# Optimal coupling for dispersive capacitance readout

**Result.** A one-port resonator has total capacitance $C$, fixed internal quality factor $Q_0$ and coupling coefficient $b=Q_0/Q_{\rm ext}$. It is driven at its unperturbed resonance. To first order, a lossless capacitance change $\delta C$ moves the reflection coefficient by

$$|\delta\Gamma|=\frac{2b\,Q_0}{(1+b)^2}\,\frac{|\delta C|}{C},\qquad \max_b|\delta\Gamma|=\frac{Q_0}{2}\,\frac{|\delta C|}{C}\ \text{ at } b=1 .$$

## 1. Premises and conventions

- Phasors are peak amplitudes with time factor $e^{+j\omega t}$.
- The resonator (tank) is a parallel circuit of $L$, $C$ and $R$. The sensing gate sits on the tank node, so $C$ includes every capacitance at that node.
- A lossless line of real impedance $Z_0$ couples through an ideal transformer: tank voltage = $n$ × line voltage. The coupling is varied through $n$, with $L$, $C$, $R$ held fixed.
- $\Gamma$ is the ratio of reflected to incident voltage wave at the transformer's line side.
- The drive stays at $\omega_0=1/\sqrt{LC}$, the resonance before the change.
- $\delta C$ is real: the device adds no loss. It lasts long enough for the tank to reach steady state.

## 2. Quality factors

At resonance the total stored energy is $\tfrac12C|V|^2$, with $V$ the tank voltage. The resistor dissipates $\tfrac12|V|^2/R$. With $Q=\omega_0\times$ energy / power lost,

$$Q_0=\omega_0CR .$$

Seen from the tank, the line is a resistance $n^2Z_0$. The same definition, applied to power leaving through the line, gives

$$Q_{\rm ext}=\omega_0C\,n^2Z_0,\qquad b=\frac{Q_0}{Q_{\rm ext}}=\frac{R}{n^2Z_0}.$$

Varying $n$ changes $b$ and leaves $Q_0$ fixed, as the result requires.

## 3. Reflection with a changed capacitance

The line sees the tank admittance $Y$ as $n^2Y$. Hence

$$\Gamma=\frac{1/Z_0-n^2Y}{1/Z_0+n^2Y}=\frac{b-RY}{b+RY},$$

where the last step multiplies numerator and denominator by $R/n^2$.

With capacitance $C+\delta C$ at frequency $\omega_0$,

$$Y=\frac1R+j\omega_0(C+\delta C)+\frac{1}{j\omega_0L}=\frac1R+j\omega_0\,\delta C,$$

because $\omega_0C=1/(\omega_0L)$. Define

$$u=\omega_0R\,\delta C=Q_0\frac{\delta C}{C}.$$

Then $RY=1+ju$ and

$$\Gamma(u)=\frac{b-1-ju}{b+1+ju},\qquad \Gamma(0)=\frac{b-1}{b+1}.$$

No expansion has been made so far.

*Link to the frequency shift.* From $\omega_0\propto C^{-1/2}$, a small change shifts the resonance by $\delta\omega_0/\omega_0=-\delta C/(2C)$. So $u=-2Q_0\,\delta\omega_0/\omega_0$ to first order.

## 4. The change in reflection

Subtract over a common denominator. The numerator is

$$(b-1-ju)(b+1)-(b-1)(b+1+ju)=-ju\,[(b+1)+(b-1)]=-2jbu .$$

Therefore

$$\Gamma(u)-\Gamma(0)=\frac{-2jbu}{(1+b)(1+b+ju)},$$

$$|\Gamma(u)-\Gamma(0)|=\frac{2b|u|}{(1+b)\sqrt{(1+b)^2+u^2}} .$$

For $|u|\ll1+b$, keep the first order in $u$:

$$\delta\Gamma=-\frac{2jb}{(1+b)^2}\,Q_0\frac{\delta C}{C}.$$

Its modulus is the stated formula.

*Error of the first order.* The full modulus equals the first-order modulus times $[1+u^2/(1+b)^2]^{-1/2}$. Since $(1+y)^{-1/2}\ge1-y/2$ for $y\ge0$, the relative shortfall is at most $u^2/[2(1+b)^2]$.

## 5. The optimum

At fixed $Q_0$ and $\delta C/C$, the coupling enters through $b/(1+b)^2$. From

$$(1+b)^2-4b=(1-b)^2\ge0$$

follows

$$\frac{b}{(1+b)^2}\le\frac14,$$

with equality at $b=1$ and nowhere else. This is critical coupling, $Q_{\rm ext}=Q_0$. Inserting $1/4$ gives

$$|\delta\Gamma|_{\max}=\frac{Q_0}{2}\frac{|\delta C|}{C}.$$

**Symmetry.** $b/(1+b)^2$ is unchanged under $b\to1/b$. Both $b=3$ and $b=1/3$ give $3/4$ of the maximum.

**Absorbed power.** The fraction of incident power absorbed before the change is

$$1-\Gamma(0)^2=\frac{4b}{(1+b)^2},\qquad\text{so}\qquad |\delta\Gamma|=\frac{Q_0}{2}\,[1-\Gamma(0)^2]\,\frac{|\delta C|}{C}.$$

The signal is largest where all incident power enters the tank.

**Finite change.** For $u\ne0$, differentiate the logarithm of the full modulus:

$$\frac1b-\frac1{1+b}-\frac{1+b}{(1+b)^2+u^2}=\frac{u^2-(b-1)(1+b)^2}{b(1+b)[(1+b)^2+u^2]} .$$

For $b\le1$ this is positive. For $b>1$ the term $(b-1)(1+b)^2$ rises from zero without bound, so the derivative changes sign once, from plus to minus. The maximum lies at $b_*$ with

$$(b_*-1)(1+b_*)^2=u^2\quad\Rightarrow\quad 0<b_*-1<\frac{u^2}{4}.$$

Critical coupling is thus the limit of the optimum as $u\to0$.

## 6. What is held fixed

**Fixed incident wave.** Let the incident amplitude be $V^+$. The two device states give reflected phasors separated by $|V^+||\delta\Gamma|$. If the added noise is independent of $b$, the largest separation gives the best signal-to-noise ratio, hence $b=1$.

**Fixed tank voltage.** The gate swing may be the limit instead. The line voltage is $V^+[1+\Gamma(0)]=2bV^+/(1+b)$, and $n=\sqrt{R/(bZ_0)}$. So

$$|V|=|V^+|\sqrt{\frac{R}{Z_0}}\,\frac{2\sqrt b}{1+b}.$$

Eliminate $V^+$ from the signal:

$$|V^+||\delta\Gamma|=|V|\sqrt{\frac{Z_0}{R}}\,\frac{\sqrt b}{1+b}\,|u| .$$

The square of $\sqrt b/(1+b)$ is $b/(1+b)^2$, so the optimum is again $b=1$.

**Fixed loaded quality factor.** Here $1/Q_L=1/Q_0+1/Q_{\rm ext}$ gives $Q_0=(1+b)Q_L$, and

$$|\delta\Gamma|=\frac{2b}{1+b}\,Q_L\frac{|\delta C|}{C}$$

rises steadily with $b$. The optimum at $b=1$ therefore rests on the premise of fixed $Q_0$.

Fixed $Q_0$ is compared with fixed $Q_L$ in the plot of the first-order $|\delta\Gamma|$ against $b$, with $\delta C/C$ held fixed and each curve divided by its own value at $b=1$. With $Q_0$ fixed, the signal peaks at $b=1$ and falls off on both sides. With $Q_L$ fixed, it keeps rising through $b=1$ and has no optimum there.

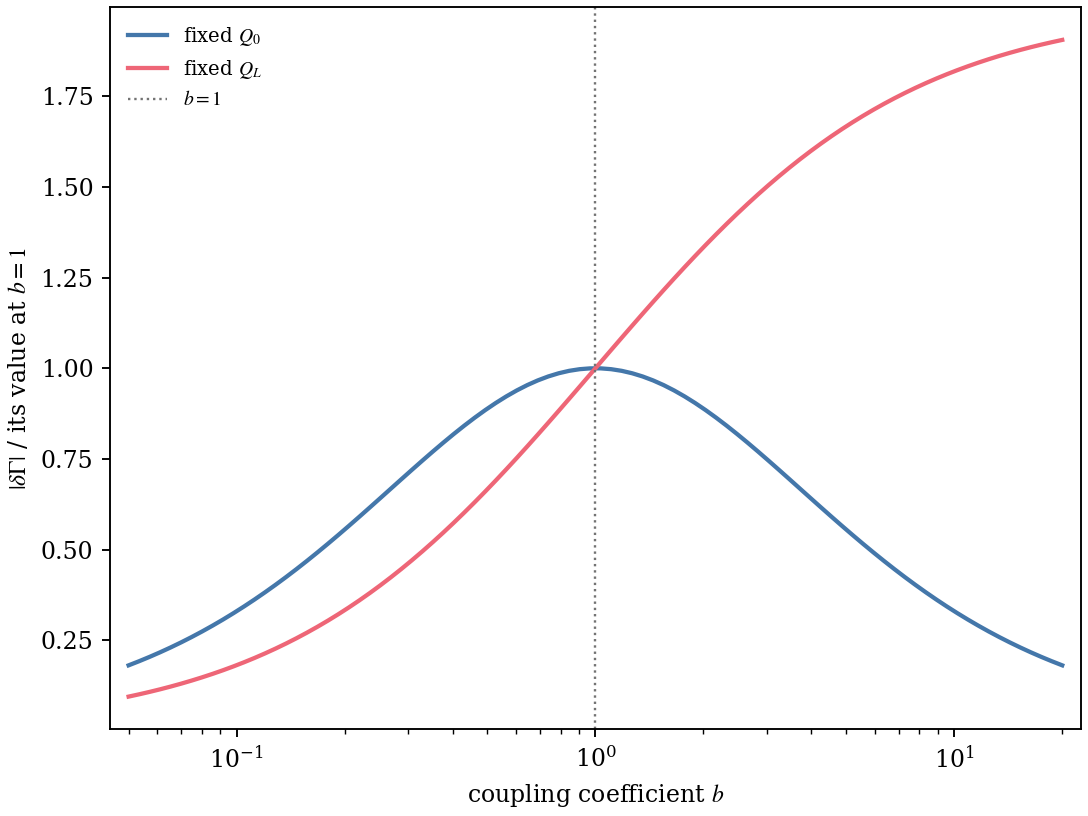

**Phase is a different measure.** $\Gamma(0)$ is real and $\delta\Gamma$ is imaginary. For $b\ne1$ the phase of $\Gamma$ turns, to first order in $u$, by

$$|\delta\varphi|=\frac{|\delta\Gamma|}{|\Gamma(0)|}=\frac{2b|u|}{|b^2-1|}.$$

The coefficient of $|u|$ diverges as $b\to1$ because $\Gamma(0)$ vanishes there, while $|\delta\Gamma|$ stays finite. The separation of the two phasors, and not this angle, is the signal used above.

## 7. Spin-dependent capacitance

Take two electrons in a double dot. The singlet has charge states (1,1) and (0,2), with detuning $\varepsilon$ and minimum gap $\Delta$:

$$H_S=\frac12\begin{pmatrix}\varepsilon&\Delta\\ \Delta&-\varepsilon\end{pmatrix},\qquad E_S=-\frac12\sqrt{\varepsilon^2+\Delta^2}\ \text{(ground state)}.$$

Premises for the device:

- The gate voltage $V_g$ shifts the detuning by $\alpha eV_g$, with lever arm $\alpha$ and elementary charge $e>0$.
- The singlet stays in its ground state and follows the drive adiabatically. The swing obeys $\alpha e|V|\ll\Delta$.
- The (0,2) triplet is out of reach. The triplet stays in (1,1), with energy $E_T=\varepsilon/2$.
- The spin state does not relax during the measurement.

At imposed gate voltage the Hamiltonian contains $-\hat qV_g$, with $\hat q$ the charge induced on the gate. The Hellmann–Feynman theorem gives $q=-dE/dV_g$. The device capacitance is then

$$\frac{dq}{dV_g}=-(\alpha e)^2\frac{d^2E}{d\varepsilon^2}.$$

For the triplet, $E_T$ is linear in $\varepsilon$ and the capacitance is zero. For the singlet at $\varepsilon=0$, $d^2E_S/d\varepsilon^2=-1/(2\Delta)$. The difference between the two spin outcomes is

$$\delta C=\frac{(\alpha e)^2}{2\Delta}.$$

Here $C$ belongs to the triplet and $C+\delta C$ to the singlet.

## 8. Numerical illustration: silicon nanowire gate sensor

Given: $Q_0$ = 100 and $\omega_0/2\pi$ = 400 MHz.

Assumed for the model device: $C$ = 500 fF, $\alpha$ = 0.3, $\Delta$ = 0.04 meV, $Z_0$ = 50 Ω. The results below are those of this model.

The drive quantum $h\omega_0/2\pi$, with $h$ the Planck constant, is 0.00165 meV. This is less than a tenth of $\Delta$, in line with the adiabatic premise.

| Step | Value |
|---|---|
| $\delta C=(\alpha e)^2/(2\Delta)$ | 0.180 fF |
| $\delta C/C$ | 3.60 × 10⁻⁴ |
| $u=Q_0\,\delta C/C$ | 0.0360 |
| $R=Q_0/(\omega_0C)$ | 7.96 × 10⁴ Ω |
| $n=\sqrt{R/Z_0}$ for $b=1$ | 39.9 |
| $\lvert\delta\Gamma\rvert$ at $b=1$ | 0.0180 |
| $\lvert\delta\Gamma\rvert$ at $b=3$ or $b=1/3$ | 0.0135 |

The first-order formula is adequate here: by section 4 its relative error at $b=1$ is at most $u^2/8$ = 1.62 × 10⁻⁴. By section 5 the finite-change optimum lies above $b=1$ by less than $u^2/4$ = 3.25 × 10⁻⁴.

At $b=1$, $Q_L=Q_0/2$. The tank amplitude settles with time constant $2Q_L/\omega_0=Q_0/\omega_0$ = 39.8 ns, so the spin state must persist for many such times to meet the steady-state premise.

At critical coupling the singlet and triplet reflections therefore differ by **$|\delta\Gamma|$ = 0.0180** of the incident amplitude.